Exponential levelling by a diffusion-limited inhibitor

A small ripple of amplitude a₀ and wavenumber k, plated in the presence of a leveller that arrives at its diffusion limit, shrinks with the mean deposited thickness h as

a(h) = a₀ exp[−m h k coth(kδ)].

Here δ is the thickness of the diffusion layer, and m states how strongly the leveller slows the metal: the metal current density varies as the leveller flux to the power −m. The derivation finds the leveller flux on a rippled surface, converts it into a metal current, and lets that current move the surface.

1. Premises and conventions

Coordinates. The axis y points from the metal into the solution, and y = 0 is the mean surface. The frame moves with this mean surface at speed V > 0. The surface is

y = f(x,t) = a(t) cos(kx), with k = 2π/λ,

where λ is the wavelength. The amplitude a is half the height from trough to crest. Crests lie where cos(kx) = +1.

P1. The leveller has concentration c and constant diffusion coefficient D. It moves by diffusion through a layer of liquid at rest relative to the metal. At the flat outer edge y = δ the concentration is held at the bulk value c_b. The edge moves with the mean surface, so δ is constant.

P2. The leveller is consumed at its diffusion limit: c = 0 everywhere on the metal surface.

P3. The surface advances slowly compared with diffusion, in the sense Vδ/D → 0 at fixed kδ and h/δ.

P4. The local metal current density is i = K J⁻ᵐ, with m > 0. J is the leveller flux into the surface, counted positive. The factor K contains the effects of metal-ion concentration and potential. Both are uniform along the surface, so K is too. K has no dependence on curvature.

P5. The metal grows along its local normal at a speed v proportional to i, with the same proportionality factor at every point.

P6. The ripple is small. All quantities are kept to first order in a. The small parameter is

ε = a k coth(kδ), with both ε and mε much less than 1.

Since coth(kδ) > 1 and kδ coth(kδ) > 1 (shown in section 6), this condition also makes ka and a/δ small.

2. The equation for the leveller

In the moving frame the diffusion equation reads

∂c/∂t − V ∂c/∂y = D ∇²c.

The second term appears because the frame moves through liquid at rest. The mean thickness obeys dh = V dt, so ∂/∂t = V ∂/∂h, and

V (∂c/∂h − ∂c/∂y) = D ∇²c.

Measured in units of δ, both terms on the left carry the factor Vδ/D. By P3 they drop out, leaving Laplace's equation

∇²c = 0,

with c = 0 on y = f and c = c_b on y = δ. The field at each moment is therefore set by the shape of the surface at that moment.

3. The concentration above a ripple

For a flat surface the solution is c = c_b y/δ, and the flux is

J₀ = D c_b/δ.

For the ripple, add a correction with the same periodicity:

c = c_b y/δ + B(y) cos(kx).

Laplace's equation requires B″ = k²B. The outer condition requires B(δ) = 0. Hence

B(y) = B₀ sinh[k(δ − y)]/sinh(kδ).

The constant B₀ follows from c = 0 at y = a cos(kx). The linear part contributes c_b a cos(kx)/δ there. Since B₀ is itself of first order, B may be evaluated at y = 0; the difference is of second order. Thus

c_b a/δ + B₀ = 0, so B₀ = −c_b a/δ.

The concentration is

c = (c_b/δ) { y − a cos(kx) sinh[k(δ − y)]/sinh(kδ) }.

The correction is negative above a crest and positive above a trough.

4. The leveller flux

The flux into the metal is J = D n·∇c, where n is the unit normal pointing into the solution. The normal differs from the y direction by a tilt of first order. The x component of ∇c is also of first order, so their product is of second order. The y component of n differs from 1 by a second-order amount. To first order, therefore, J = D ∂c/∂y at the surface.

Differentiating the sinh gives

∂/∂y sinh[k(δ − y)] = −k cosh[k(δ − y)].

At y = 0 this yields

J = (D c_b/δ) [1 + a k coth(kδ) cos(kx)]
  = J₀ [1 + ε cos(kx)].

Crests receive more leveller than troughs.

5. From flux to amplitude

Insert this flux into P4 and expand to first order:

i = K J₀⁻ᵐ [1 + ε cos(kx)]⁻ᵐ
  = i₀ [1 − mε cos(kx)], where i₀ = K J₀⁻ᵐ.

The crest current is lower than the mean, and the trough current is higher. The cosine averages to zero, so i₀ is the mean current to this order. By P5 the normal growth speed is

v = V [1 − mε cos(kx)].

A surface growing along its normal gains height at the rate v √[1 + (∂f/∂x)²]. Subtracting the speed of the frame gives

∂f/∂t = v √[1 + (∂f/∂x)²] − V.

The squared slope is of second order, so the square root is 1 to first order. With f = a cos(kx), comparison of the cosine terms gives

da/dt = −V m k coth(kδ) a.

Now divide by dh/dt = V:

da/dh = −m k coth(kδ) a.

The speed V has cancelled. It may vary in time, for instance through K, provided that P3 continues to hold. Since m, k and δ are constant, separation of variables gives

ln(a/a₀) = −m h k coth(kδ),

and hence

a(h) = a₀ exp[−m h k coth(kδ)].

The amplitude falls as plating proceeds, so a ripple that satisfies P6 at the start continues to satisfy it.

6. How the rate depends on wavelength

Write q = kδ. The decay exponent per unit thickness is (m/δ) q coth q. Its dependence on q follows from

d(q coth q)/dq = [sinh(2q) − 2q]/(2 sinh² q).

The power series of sinh(2q) begins with 2q and has positive further terms, so this derivative is positive for q > 0. As q → 0, q coth q → 1. It follows that q coth q > 1 for every q > 0, and that shorter ripples decay faster.

Long ripples, kδ → 0:

a = a₀ exp(−m h/δ).

The wavelength drops out. This limit has a direct reading: the local diffusion distance is δ − a cos(kx), so the flux is D c_b/[δ − a cos(kx)], or J₀[1 + (a/δ) cos(kx)] to first order.

Short ripples, kδ → ∞:

a = a₀ exp(−m k h).

Here the layer thickness drops out, because the disturbance of the concentration dies away over a distance 1/k from the metal.

The decay exponent per unit thickness, in units of m/δ, is plotted against kδ together with its two limits; in these units the curve is the same for every m and δ. It starts at the constant value for long ripples and approaches the straight line for short ripples from above. Where the two limits cross, at kδ = 1, the full result is 1.31 times either of them.

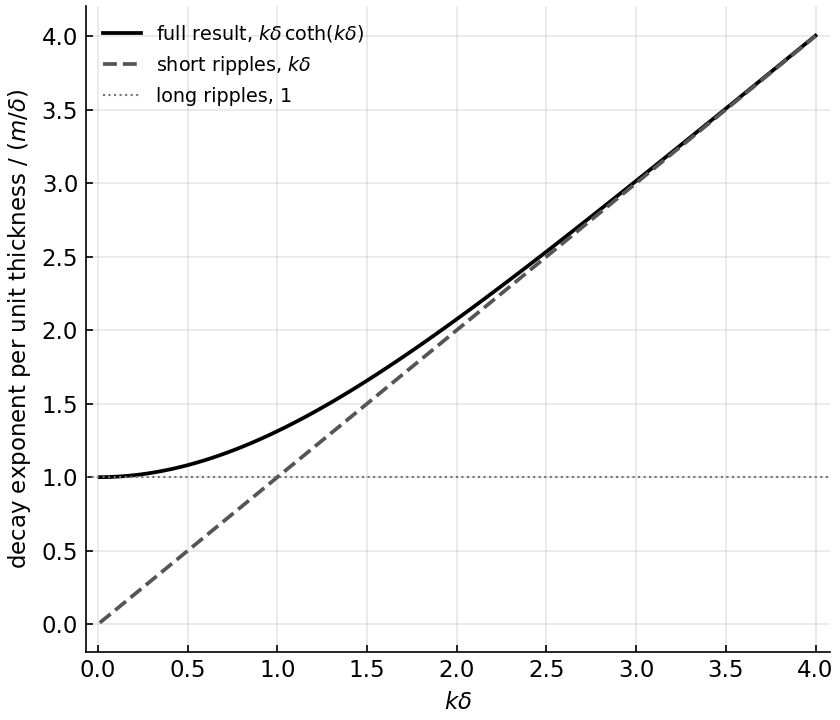

A small profile made of several ripples needs no new calculation. The first-order problem is linear, so each Fourier component decays with its own k.

7. What m means

On a flat electrode P4 gives i₀ = K (D c_b/δ)⁻ᵐ. With K, D and δ held fixed,

m = −d ln i₀/d ln c_b.

The exponent is thus the negative slope of a log–log plot of metal current against leveller concentration, taken at fixed potential and fixed metal-ion concentration at the surface.

The power law can also be relaxed. Let i = g(J), where g is any smooth positive function. To first order,

i = g(J₀) [1 + (J₀ g′(J₀)/g(J₀)) ε cos(kx)].

This is the earlier expression with

m = −d ln g/d ln J at J = J₀.

Because J₀ stays constant during plating, so does this m, and the exponential law follows as before. For example, g proportional to 1/(1 + bJ), with b > 0, gives m = bJ₀/(1 + bJ₀), which lies between 0 and 1.

8. Illustration: nickel from a Watts bath with coumarin

Consider a model nickel contact layer plated from a Watts bath, with coumarin as the leveller. It is assumed that coumarin and nickel obey P1 to P5. The ripple has wavelength λ = 50 µm, and the mean deposited thickness is h = 20 µm.

The remaining parameters are assumed:

• levelling exponent m = 0.5
• diffusion-layer thickness δ = 20 µm
• initial amplitude a₀ = 0.5 µm
• leveller diffusion coefficient D = 5 × 10⁻¹⁰ m²/s
• mean growth speed V = 10 nm/s

First check the small parameters. The wavenumber is k = 2π/λ = 0.126 µm⁻¹, so kδ = 2.51 and coth(kδ) = 1.013. The initial flux modulation is ε = a₀ k coth(kδ) = 0.0637, which is below one tenth. The corresponding current modulation is mε = 0.0318. The ratio taken to zero in P3 is Vδ/D = 4.00 × 10⁻⁴.

The decay exponent per unit thickness is

m k coth(kδ) = 0.0637 µm⁻¹.

Over the stated thickness the exponent is m h k coth(kδ) = 1.27, and the final amplitude is

a = a₀ exp(−1.27) = 0.140 µm.

The ripple retains 28.0 % of its initial amplitude. Reducing it to one tenth of a₀ requires a mean thickness

h = ln 10/[m k coth(kδ)] = 36.2 µm.

These values belong to the model with the assumed parameters.